\section*{Strain and the triplets at H and P in bcc tantalum}

\subsection*{The assumption I want to drop}

In a bcc crystal with one atom per primitive cell, the longitudinal and the two transverse branches meet at H and at P. The assumption I look at is that the lattice is cubic. A film held by its substrate is not: it is stretched in its plane and free to relax along its normal. I take a (001)-oriented tantalum film, find the step of the argument that fails, and work out the splitting to first order in the strain.

Conventions: $a$ is the cubic lattice parameter, $M$ the atomic mass, and $x,y,z$ are the cube axes, with $z$ along the film normal. The points are $\mathrm{H}=(2\pi/a)(1,0,0)$ and $\mathrm{P}=(2\pi/a)(\tfrac12,\tfrac12,\tfrac12)$. Reciprocal lattice vectors are $(2\pi/a)(h,k,l)$ with $h+k+l$ even. The squared frequencies follow from $M\omega^2\mathbf u=\mathcal D(\mathbf q)\mathbf u$, with phases $e^{i\mathbf q\cdot\mathbf R}$ between lattice sites, so that $\mathcal D(\mathbf q+\mathbf G)=\mathcal D(\mathbf q)$.

\subsection*{Where cubic symmetry enters}

For a point operation $S$ of the crystal, $\mathcal D(S\mathbf q)=S\,\mathcal D(\mathbf q)\,S^{T}$. If $S\mathbf q$ differs from $\mathbf q$ by a reciprocal lattice vector, $\mathcal D(\mathbf q)$ commutes with $S$. The operations of this kind form $O_h$ at H and $T_d$ at P. The displacement vector is irreducible under both, so Schur's lemma makes $\mathcal D$ a multiple of the unit matrix.

I split this into two steps to see which one needs the cube.

\begin{enumerate}
\item The twofold rotations about $x$, $y$ and $z$ belong to both groups. They reverse the sign of each off-diagonal element in turn, so $\mathcal D$ is diagonal.
\item The threefold rotation $x\to y\to z\to x$ also belongs to both groups. It gives $\mathcal D_{xx}=\mathcal D_{yy}=\mathcal D_{zz}$.
\end{enumerate}

Now I stretch the lattice by $\varepsilon_x=\varepsilon_y=\varepsilon_\parallel$ and by a different $\varepsilon_z$. The wavevector is carried along with the lattice, so every phase $\mathbf q\cdot\mathbf R$ keeps its value. Step 1 survives. Step 2 is lost, but the mirror $x\leftrightarrow y$ remains and keeps $\mathcal D_{xx}=\mathcal D_{yy}$. Each triplet may therefore split into a singlet polarised along $z$ and a doublet polarised in the plane. What I need is $\mathcal D_{zz}-\mathcal D_{xx}$.

\subsection*{A model that can carry the strain}

Symmetry does not give the size, so I assume a model energy: a pair potential $V$ plus an embedding energy $F(\bar\rho)$ of each atom, where $\bar\rho$ is a sum of functions $\rho(r)$ over the neighbours. Both functions reach the first two shells. Expanding in displacements gives
\begin{equation}
\mathcal D_{ij}(\mathbf q)=\sum_{\mathbf R}K_{ij}(\mathbf R)\,[1-\cos(\mathbf q\cdot\mathbf R)]+F''g_ig_j,
\qquad
\mathbf g=\sum_{\mathbf R}\rho'(R)\,\mathbf n\,\sin(\mathbf q\cdot\mathbf R),
\end{equation}
with $\mathbf n=\mathbf R/R$ and
\begin{equation}
K_{ij}=(A-B)\,n_in_j+B\,\delta_{ij},\qquad A=U'',\quad B=U'/r,\quad U=V+2F'(\bar\rho)\,\rho .
\end{equation}
Here $K$ is positive for a restoring spring, and a subscript 1 or 2 on $A$ and $B$ names the shell.

The embedding vector $\mathbf g$ vanishes at both points. At H all phases are multiples of $\pi$. At P the second shell has phases $\pm\pi$. The first shell, $\mathbf R=(a/2)(s_1,s_2,s_3)$ with $s_i=\pm1$, has $\sin(\mathbf q\cdot\mathbf R)=-s_1s_2s_3$, and multiplying by $s_1$ and summing gives zero. The same cancellation holds in the strained lattice, because the eight bonds of the first shell keep a common length.

Let $a_1=K_{xx}$ and $b_1=K_{xy}$ for $\mathbf R=(a/2)(1,1,1)$, and $a_2=K_{xx}$, $b_2=K_{yy}$ for $\mathbf R=(a,0,0)$. The cosines are $-1$ and $+1$ for shells 1 and 2 at H, and $0$ and $-1$ at P. Hence, for the cubic lattice,
\begin{equation}
M\omega_{\rm H}^2=16a_1,\qquad M\omega_{\rm P}^2=8a_1+4a_2+8b_2 .
\end{equation}
In the present model $b_1=(A_1-B_1)/3$, $a_1=b_1+B_1$, $a_2=A_2$ and $b_2=B_2$.

\subsection*{First correction at H}

I separate the strain into a uniform dilation and a volume-conserving part,
\begin{equation}
\left(-\tfrac{e}{3},\,-\tfrac{e}{3},\,\tfrac{2e}{3}\right),\qquad e=\varepsilon_z-\varepsilon_\parallel .
\end{equation}
To first order their effects add. The dilation leaves the lattice cubic, so it moves the triplet as a whole. The splitting comes from the second part.

Under that part a first-shell bond changes its length by the fraction $\sum_i n_i^2\varepsilon_i=0$ to first order, since $n_i^2=1/3$. So $A_1$ and $B_1$ stay put. The second-shell changes cancel in $\bar\rho$, so $F'$ stays put as well. What changes is the bond direction: $n_z^2-n_x^2=2e/3$. Therefore
\begin{equation}
K_{zz}-K_{xx}=\tfrac23(A_1-B_1)\,e=2b_1e .
\end{equation}
All eight bonds count with weight 2, and the second shell drops out at H:
\begin{equation}
M(\omega_z^2-\omega_x^2)_{\rm H}=32\,b_1\,e,
\qquad
\frac{(\omega_z-\omega_x)_{\rm H}}{\omega_{\rm H}}=\frac{b_1}{b_1+B_1}\,e .
\end{equation}
No third derivative of the potential appears. I had expected an anharmonic constant here; at H the splitting is the geometry of tilted bonds.

\subsection*{First correction at P}

At P the first shell enters with weight 1, which gives $16b_1e$. The second shell no longer drops out, and its bonds along $z$ and along $x$ do change length differently. Its part of the difference is
\begin{equation}
4\left[A_2(\varepsilon_z)-A_2(\varepsilon_x)\right]+4\left[B_2(\varepsilon_x)-B_2(\varepsilon_z)\right],
\end{equation}
where the argument is the strain of the bond. With $a\,dB_2/dr=A_2-B_2$ this gives
\begin{equation}
M(\omega_z^2-\omega_x^2)_{\rm P}=\left[16b_1+4aU_2'''-4(A_2-B_2)\right]e .
\end{equation}
Here the third derivative does enter, through bonds along the cube edges.

\subsection*{Fixing the springs from elastic constants}

At zero stress, the first-order energy of a dilation vanishes: $8B_1(3a^2/4)+6B_2a^2=0$, so $B_2=-B_1$. Expanding the energy to second order in a homogeneous strain, with volume $a^3/2$ per atom, I get
\begin{equation}
C_{44}=\frac{2b_1}{a},\qquad C_{11}-C_{12}=\frac{2(A_2-B_2)}{a}.
\end{equation}
The embedding term adds the same amount to $C_{11}$ and $C_{12}$ and nothing to $C_{44}$. It thus allows $C_{12}\neq C_{44}$ without touching the two relations I use.

One quantity remains free, the bond tension $B_1$. I assume $B_1=0$, and then $B_2=0$ too. I also write $U_2'''=-\gamma A_2/a$, with $\gamma$ a positive number. Then
\begin{equation}
M\omega_{\rm H}^2=8aC_{44},\qquad M\omega_{\rm P}^2=a\left[4C_{44}+2(C_{11}-C_{12})\right],
\end{equation}
\begin{equation}
\frac{(\omega_z-\omega_x)_{\rm H}}{\omega_{\rm H}}=e,
\qquad
\frac{(\omega_z-\omega_x)_{\rm P}}{\omega_{\rm P}}
=\frac{4C_{44}-(1+\gamma)(C_{11}-C_{12})}{4C_{44}+2(C_{11}-C_{12})}\,e .
\end{equation}

\subsection*{How large it is in the film}

For tantalum I use the room-temperature elastic constants listed by Blaschke: $C_{11}=$ 260.2 GPa, $C_{12}=$ 154.4 GPa and $C_{44}=$ 82.55 GPa. The linear expansion is 6.3 ppm/K at 293 K (Kaye and Laby Online, NPL), and I hold it constant over the cooling interval.

The film is stress-free at the start and cools by 300 K on a thick substrate with an assumed expansion of 3 ppm/K. I assume elastic response throughout. The film would shrink more than the substrate lets it, so its in-plane elastic strain is tensile:
\begin{equation}
\varepsilon_\parallel=(\alpha_{\rm film}-\alpha_{\rm sub})\,|\Delta T| .
\end{equation}
This is 0.0990 percent. The free surface requires $C_{11}\varepsilon_z+2C_{12}\varepsilon_\parallel=0$, hence
\begin{equation}
e=-\left(1+\frac{2C_{12}}{C_{11}}\right)\varepsilon_\parallel ,
\end{equation}
which comes to −0.216 percent. The bracket equals 2.19, so the relaxation along the normal more than doubles the strain difference.

For frequencies I need a mass, 180.95 amu, and a lattice parameter, assumed to be 0.33 nm. For P I assume $\gamma=$ 6. With $\nu=\omega/2\pi$ the model gives:

\begin{center}
\begin{tabular}{lcc}
 & H & P \\
\hline
$\nu$ of the cubic triplet (THz) & 4.29 & 3.88 \\
$(\nu_z-\nu_x)/\nu$ (percent) & −0.216 & 0.164 \\
$\nu_z-\nu_x$ (GHz) & −9.28 & 6.37 \\
\end{tabular}
\end{center}

As a check I diagonalised $\mathcal D$ at the full film strain, with a harmonic first-shell bond and a cubic term in the second-shell bond. At both points the splitting agrees with the first-order result to within one percent.

The two signs differ. At H the bonds tilt towards the film plane, and the $z$-polarised mode softens. At P the second-shell bonds along $z$ are shortened and stiffen, and for the assumed $\gamma$ this outweighs the tilt. The splitting at P changes sign at
\begin{equation}
\gamma_0=\frac{4C_{44}}{C_{11}-C_{12}}-1 ,
\end{equation}
which is 2.12 here. So the sign at P belongs to the model's anharmonic constant, while at H no such constant enters.

The relative splitting at P rises linearly with $\gamma$ and passes through zero at $\gamma_0$, while the one at H stays level. Both are plotted for the film cooled by 300 K, with $e$ fixed at −0.216 percent and $B_1=0$.

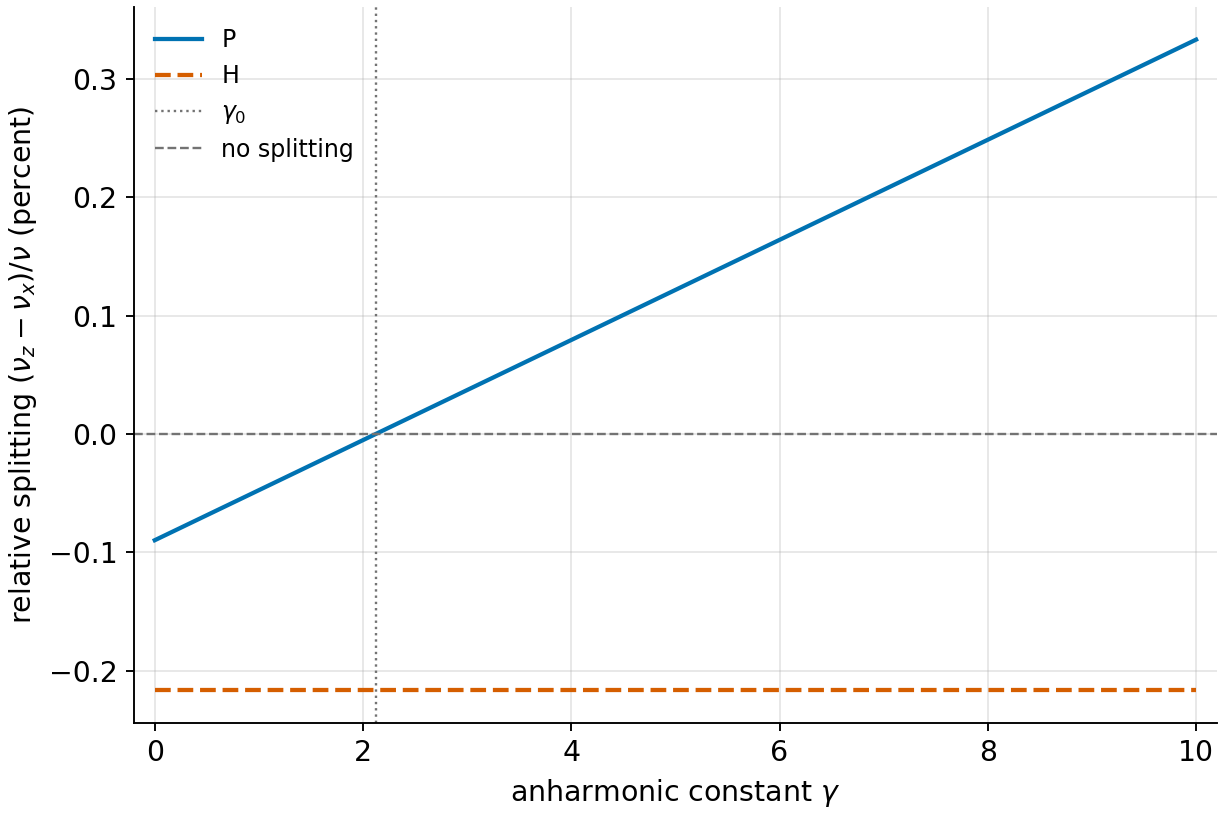

The value at H still rests on $B_1=0$. If I assume $B_1/b_1=$ 0.2 instead, the relative splitting at H becomes −0.180 percent.

\subsection*{What becomes of the meeting branches}

The points $(2\pi/a)(1,0,0)$ and $(2\pi/a)(0,0,1)$ differ by a reciprocal lattice vector, so both lead to the same three modes. Approaching H along $[001]$, the longitudinal branch ends on the singlet and the two transverse branches end together on the doublet: longitudinal and transverse no longer meet. Approaching along $[100]$, the longitudinal branch still meets the transverse branch polarised along $y$, and the one polarised along $z$ stands apart.

The triple degeneracy thus needs the threefold axis. In this film model, losing it costs a relative splitting at H equal to $e$, or 2.19 percent for each percent of in-plane strain.